## Appendix A. Limits and scaling of the resolution of inverted particle size data

### A.1 Model and conventions

Let $x=\ln(d/d_{\rm ref})$, where $d$ is the aerodynamic diameter and $d_{\rm ref}$ a reference diameter. Let $f(x)\ge 0$ be the sampled mass per unit $x$, with total mass $M$ and transform $\hat f(q)=\int f(x)\,e^{-iqx}\,dx$. The instrument convolves $f$ with a normalised Gaussian whose standard deviation $s$ is independent of size. By the convolution theorem the blurred distribution $g$ has the transform

$$\hat g(q)=e^{-s^2q^2/2}\,\hat f(q). \tag{A1}$$

A cascade impactor is modelled by cuts spaced equally, by $\Delta$, in $x$. A particle at $x$ is taken to pass all stages down to and including the one with cut $y$ with probability $\Phi[(y-x)/s]$, where $\Phi$ is the standard normal distribution function. The mass passing that cut is then $\int_{-\infty}^{y}g\,dx$, and each stage holds the integral of $g$ between two adjacent cuts.

There are $N$ such intervals, centred at $x_j=j\Delta$ and covering a window $L=N\Delta$. The mass outside the window is taken as zero. Each weighed mass $m_j$ carries an independent Gaussian error of zero mean and standard deviation $\eta$, whatever the load.

Form $D(q)=\sum_j m_j e^{-iqx_j}$. Integration over an interval multiplies (A1) by the transform of a box, and the Poisson summation formula gives the mean

$$\langle D(q)\rangle=\sum_{n=-\infty}^{\infty}H(q_n)\,\hat f(q_n),\qquad H(q)=e^{-s^2q^2/2}\,\frac{\sin(q\Delta/2)}{q\Delta/2}, \tag{A2}$$

with $q_n=q+2\pi n/\Delta$. The terms with $n\ne0$ are the aliases. The independent errors add in quadrature, so the noise in $D$ has mean square $N\eta^2$ at every $q$.

### A.2 The noise cutoff

Inversion estimates $\hat f(q)$ by $D(q)/H(q)$. The root-mean-square noise of this estimate, relative to the component sought, is

$$\rho(q)=\frac{1}{R_q\,|H(q)|},\qquad R_q=\frac{|\hat f(q)|}{\sqrt N\,\eta}. \tag{A3}$$

The spectral signal-to-noise ratio $R_q$ is thus a ratio of amplitudes, with the signal taken before blurring.

No unbiased estimator does better. Add to $f$ the wave $(2/L)\,\mathrm{Re}(c\,e^{iqx})$, with $q$ a multiple of $2\pi/L$ and $0<q<\pi/\Delta$; its Fourier amplitude over the window is $c$. It changes $m_j$ by $(2/N)H\,\mathrm{Re}(c\,e^{iqx_j})$. The squares of $\cos qx_j$ and $\sin qx_j$ each sum to $N/2$ and their product sums to zero, so the Fisher matrix for the real and imaginary parts of $c$ is $2H^2/(N\eta^2)$ times the unit matrix. The Cramér–Rao inequality gives

$$\langle|c_{\rm est}-c|^2\rangle\ge N\eta^2/H^2,$$

which is the noise in (A3). A smaller error requires a biased estimator, one that favours some values of $c$; this is the meaning of prior information here. We call a component recoverable when $\rho<1$, and treat $q\ge 0$ as continuous.

The *fine-stage limit* is $\Delta\to0$ at fixed $R_q$. In it the aliases drop out and inversion amplifies the noise by $e^{s^2q^2/2}$. Particles of a single size have the flat spectrum $|\hat f|=M$, so that $R_q$ equals the constant $R=M/(\sqrt N\eta)$. Setting $\rho=1$ gives, for $R>1$,

$$\boxed{\,q_{\max}=\frac{\sqrt{2\Lambda}}{s},\qquad \Lambda=\ln R\,} \tag{A4}$$

Since $f\ge0$ implies $|\hat f|\le M$, and since $|H|\le e^{-s^2q^2/2}$, no distribution of mass $M$ has a recoverable component above $q_{\max}$. For $R\le1$ no component is recoverable.

A single size at $x_0$, reconstructed from the components with $|q|<Q$, appears as $M\sin[Q(x-x_0)]/[\pi(x-x_0)]$. We define the resolution as the distance from its peak to its first zero, $\ell=\pi/Q$, which corresponds to a diameter ratio $e^{\ell}$.

### A.3 Dimensional analysis

Take a lognormal mode, that is, a Gaussian $f$ of standard deviation $\sigma$ and geometric standard deviation $e^\sigma$. Its spectrum is $|\hat f|=Me^{-\sigma^2q^2/2}$.

Although $x$ is a pure number, the problem is unchanged when $s$, $\sigma$ and $\Delta$ are stretched by a common factor and $q$ is divided by it. It is also unchanged when $M$ and $\eta$ are scaled together. The product of $s$ and the cutoff therefore depends on $M/\eta$, $N$, $\sigma/s$ and $\Delta/s$, and (A3) merges the first two into $R$. The condition $\rho=1$ reads

$$\frac{w^2q^2}{2}-\ln\frac{\sin(q\Delta/2)}{q\Delta/2}=\Lambda,\qquad w^2=s^2+\sigma^2, \tag{A5}$$

which leaves two groups, $\Lambda$ and $\Delta/w$, to fix $wq$. The left side rises monotonically from zero to infinity on $0<q<2\pi/\Delta$, so for $R>1$ there is one root $q_r$ in that range.

Waves of wavenumbers $q$ and $2\pi/\Delta-q$, with suitable amplitudes and phases, produce identical stage masses. Assigning the data to the lower of the two, we obtain the cutoff

$$q_c=\min(q_r,\ \pi/\Delta). \tag{A6}$$

The position of the mode does not enter (A5) or (A6), so the resolved diameter ratio is the same at every position that meets the premise of Section A.1, that the mass outside the window can be taken as zero.

### A.4 Signal-to-noise ratio

Consider a single size in the fine-stage limit.

**Weak signal.** With $R=1+\epsilon$ and $\epsilon\ll1$, expansion of the logarithm gives

$$s\,q_{\max}=\sqrt{2\epsilon}\,\left[1-\frac{\epsilon}{4}+O(\epsilon^2)\right].$$

The recoverable band opens as the square root of the excess of signal over noise.

**Strong signal.** Multiplying $R$ by a factor $\kappa>1$ multiplies $q_{\max}$ by

$$\sqrt{1+\frac{\ln\kappa}{\Lambda}}=1+\frac{\ln\kappa}{2\Lambda}-\frac{(\ln\kappa)^2}{8\Lambda^2}+\dots, \tag{A7}$$

where the expansion requires $\Lambda\gg\ln\kappa$. Doubling $q_{\max}$ requires $R$ to be replaced by $R^4$, whereas halving $s$ achieves the same at fixed $R$.

**Crossover.** The logarithmic sensitivities are

$$\frac{\partial\ln q_{\max}}{\partial\ln R}=\frac{1}{2\Lambda},\qquad \frac{\partial\ln q_{\max}}{\partial\ln s}=-1.$$

Their magnitudes are equal at $R=\sqrt e$. Above this value a small fractional reduction of the blur gains more than the same fractional increase of the mass. The relative error is $\rho=R^{(q/q_{\max})^2-1}$, so at the cutoff $\partial\ln\rho/\partial\ln q=2\Lambda$. The cutoff sharpens as $R$ increases.

### A.5 Width of the mode

In the fine-stage limit (A5) has the root $q_\sigma=\sqrt{2\Lambda}/w$, with the two regimes

$$q_\sigma=q_{\max}\left(1-\frac{\sigma^2}{2s^2}+\dots\right)\quad(\sigma\ll s),$$

$$q_\sigma=\frac{\sqrt{2\Lambda}}{\sigma}\left(1-\frac{s^2}{2\sigma^2}+\dots\right)\quad(\sigma\gg s).$$

They cross over at $\sigma=s$. In the first the blur sets the cutoff; in the second the spectrum of the powder itself falls to the noise.

Two further quantities measure what inversion does. The amplification at the cutoff is $G=e^{s^2q_\sigma^2/2}$. The fraction $P$ of the true peak height that survives truncation is the integral of $e^{-\sigma^2q^2/2}$ over $|q|<q_\sigma$, divided by its integral over all $q$. Hence

$$G=R^{\,s^2/w^2},\qquad P=\operatorname{erf}\!\left(\frac{\sigma\sqrt\Lambda}{w}\right). \tag{A8}$$

Take $\Lambda>2$. For a narrow mode, $\sigma\ll s/\sqrt\Lambda$,

$$G=R\left(1-\frac{\Lambda\sigma^2}{s^2}+\dots\right),\qquad P=2\sqrt{\frac{\Lambda}{\pi}}\,\frac{\sigma}{s}\left[1-\left(\frac12+\frac{\Lambda}{3}\right)\frac{\sigma^2}{s^2}+\dots\right].$$

The amplification approaches $R$, yet most of the peak height is lost. For a broad mode, $\sigma\gg s\sqrt\Lambda$,

$$G=1+\frac{\Lambda s^2}{\sigma^2}+\dots,\qquad 1-P=\operatorname{erfc}\sqrt\Lambda+\sqrt{\frac{\Lambda}{\pi}}\,\frac{s^2}{R\sigma^2}+\dots$$

Here inversion changes the recoverable components little. Placing the crossovers at $P=\operatorname{erf}1$ and at $G=e$ gives the band

$$\frac{s}{\sqrt{\Lambda-1}}<\sigma<s\sqrt{\Lambda-1}. \tag{A9}$$

Within it, inversion amplifies the highest retained component by more than $e$ and keeps more than the fraction $\operatorname{erf}1$ of the peak. The band is centred geometrically on $s$ and widens as $R$ grows.

### A.6 Stage spacing

**Fine stages.** With $z=q\Delta/2$ and $-\ln(\sin z/z)=z^2/6+O(z^4)$, the box adds $\Delta^2/12$ to $w^2$ in (A5). At fixed $R$,

$$q_r=q_\sigma\left[1-\frac{\Delta^2}{24w^2}+O(\Delta^4)\right].$$

By (A2), the magnitude of the nearest alias, $n=-1$, relative to the term $n=0$ is

$$A(q)=\frac{q\Delta}{2\pi-q\Delta}\,\exp\!\left[-\frac{2\pi w^2}{\Delta}\left(\frac{\pi}{\Delta}-q\right)\right]. \tag{A10}$$

At fixed $q$ it vanishes faster than any power of $\Delta$, and at $q=\pi/\Delta$ it equals one.

**Coarse stages.** When $q_r>\pi/\Delta$, the resolution is $\ell=\Delta$, independent of $R$, $s$ and $\sigma$. The resolved diameter ratio is then the ratio of adjacent cut diameters.

**Crossover.** At $q=\pi/\Delta$ the box factor is $2/\pi$. Inserting this in (A5) gives the crossover as a spacing or as a signal-to-noise ratio:

$$\Delta_*=\frac{\pi w}{\sqrt{2\ln(2R/\pi)}},\qquad R_*=\frac{\pi}{2}\exp\!\left(\frac{\pi^2w^2}{2\Delta^2}\right). \tag{A11}$$

The spacing limits the resolution for $\Delta>\Delta_*$, or equivalently $R>R_*$. For $R\le\pi/2$ the noise limits it at every spacing.

**Best spacing.** If $L$, $M$ and $\eta$ are held fixed, each added stage adds a weighing error, and $R=(M/\eta)\sqrt{\Delta/L}$. Treat $N$ as continuous. At a given $q$,

$$\frac1\rho=\frac{M}{\eta}\sqrt{\frac{2}{qL}}\;\frac{\sin z}{\sqrt z}\;e^{-w^2q^2/2}. \tag{A12}$$

The factor $\sin z/\sqrt z$ is largest where $\tan z=2z$, at $z_o$ = 1.166. The highest attainable cutoff $q_o$ follows from (A12) with $z=z_o$ and $\rho=1$, and the best spacing is $\Delta_o=2z_o/q_o$. The cutoff then lies at the fraction 0.742 of $\pi/\Delta_o$, on the noise-limited side of the crossover.

### A.7 Scaling with prior information

Suppose the powder is known to consist of two modes of equal mass and known width $\sigma$ at $x_0\pm a/2$, with $M$ and $x_0$ known and the splitting $a$ to be found. In the fine-stage limit the blurred spectrum differs from that for $a=0$ by the magnitude

$$Me^{-w^2q^2/2}\left[1-\cos\frac{qa}{2}\right]=Me^{-w^2q^2/2}\,\frac{q^2a^2}{8}\left[1-\frac{q^2a^2}{48}+\dots\right].$$

For $a\ll w$ this peaks at $q=\sqrt2/w$ to leading order, with height $Ma^2[1-a^2/(24w^2)+\dots]/(4ew^2)$. Equating the height to the noise $\sqrt N\eta$ defines the detectable splitting, which for $R\gg1$ is

$$a_p=2w\sqrt{\frac{e}{R}}\left[1+\frac{e}{12R}+\dots\right]. \tag{A13}$$

It falls as $R^{-1/2}$, whereas $\pi/q_\sigma$ falls as $(\ln R)^{-1/2}$. For $R\gg1$ the peak lies below $q_\sigma$, at a component with $\rho\approx e/R$: the known form of $f$ allows $a$ to be read from recoverable components.

### A.8 Numbers for a model CVD exhaust powder

Consider powder sampled from the exhaust of a chemical vapour deposition (CVD) reactor. The following parameters are assumed, and the results are those of the model. The impactor has $N$ = 8 intervals, a ratio of 2 between adjacent cut diameters, a blur $s$ = 0.2 and a weighing error $\eta$ = 0.01 mg. The powder is one lognormal mode of geometric standard deviation 1.5, centred in the window.

These give $\Delta$ = 0.693, $\sigma$ = 0.405, $w$ = 0.452 and $\pi/\Delta$ = 4.53. The mass fraction outside the window, $\operatorname{erfc}[L/(2\sqrt2\,w)]$, is 8.6 × 10⁻¹⁰. Equations (A4)–(A6) give the following cutoffs for four collected masses.

| $M$ (mg) | $R$ | $q_{\max}$ | $q_\sigma$ | $q_c$ | $e^{\pi/q_c}$ | Limited by |
|---|---|---|---|---|---|---|
| 0.1 | 3.54 | 7.95 | 3.52 | 3.20 | 2.67 | noise |
| 0.3 | 10.6 | 10.9 | 4.81 | 4.36 | 2.05 | noise |
| 5 | 177 | 16.1 | 7.12 | 4.53 | 2 | spacing |
| 50 | 1770 | 19.3 | 8.55 | 4.53 | 2 | spacing |

The crossover (A11) lies at $R_*$ = 12.8, or $M$ = 0.363 mg. Beyond it, added mass lowers the relative noise $\rho$ of each component without raising the cutoff. The alias ratio (A10) at the cutoff is 0.047 in the first row and 0.68 in the second.

The cutoff wavenumber is plotted against the collected mass for $N$ = 8, $s$ = 0.2 and $\eta$ = 0.01 mg, with $\sigma$ = 0.405 for the mode and $\Delta$ = 0.693 for the impactor. All three cutoffs open at $R=1$, or $M$ = 0.0283 mg, and the fine-stage results $q_{\max}$ and $q_\sigma$ keep growing as $\sqrt{\ln R}$, in the fixed ratio $w/s$ = 2.26. The impactor's cutoff $q_c$ runs a little below $q_\sigma$ until it reaches $\pi/\Delta$ at the crossover, $M$ = 0.363 mg, and is constant from there on.

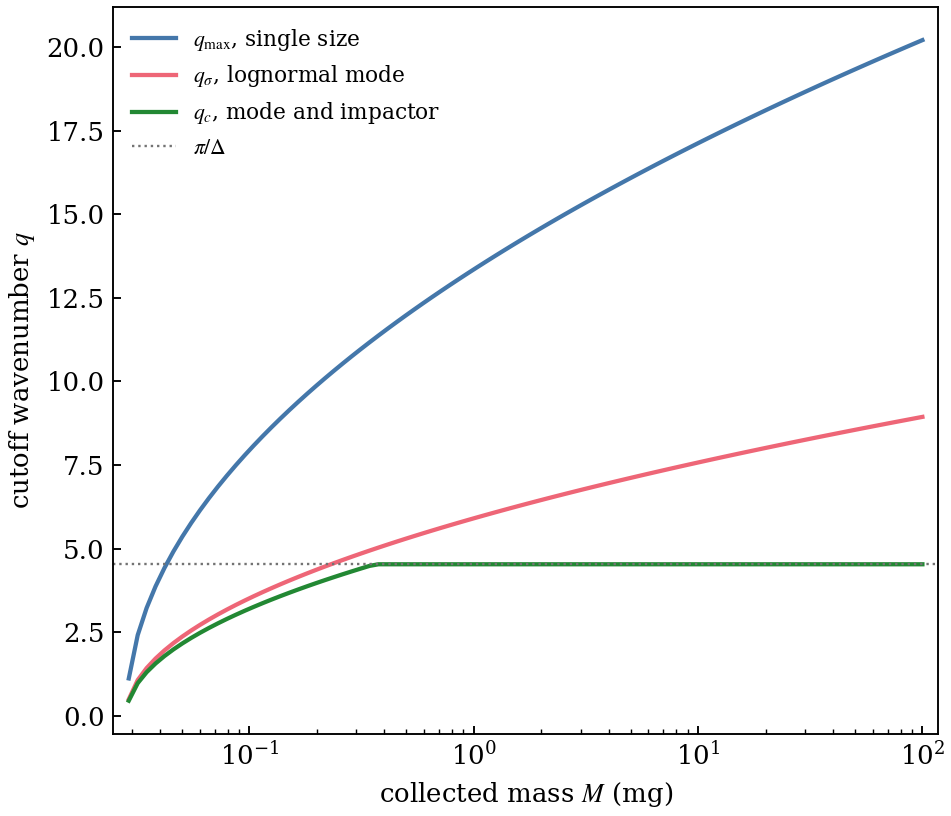

Now take $M$ = 5 mg. In the fine-stage limit at the same $R$, the bound (A4) corresponds to a diameter ratio of 1.22. Ten times the mass would raise $q_{\max}$ by 20%, and doubling $q_{\max}$ would take 27.6 kg.

In the same limit, the band (A9) spans geometric standard deviations from 1.10 to 1.505, and the assumed mode has $G$ = 2.75 and $P$ = 0.996. Its cutoff $q_\sigma$ corresponds to a diameter ratio of 1.56. With the prior information of Section A.7, two such modes are detectable at a diameter ratio $e^{a_p}$ = 1.12.

At this $R$ the crossover spacing corresponds to a cut ratio $e^{\Delta_*}$ = 1.59, finer than that of the assumed impactor. At fixed window, mass and weighing error, (A12) gives $q_o$ = 6.70 and $L/\Delta_o$ = 15.9. Doubling the number of intervals to 16 therefore realises the nearest whole number to the optimum. It lowers $R$ to 125, makes the cutoff noise-limited with an alias ratio of 9.3 × 10⁻⁵, and improves the resolved diameter ratio from 2 to 1.60.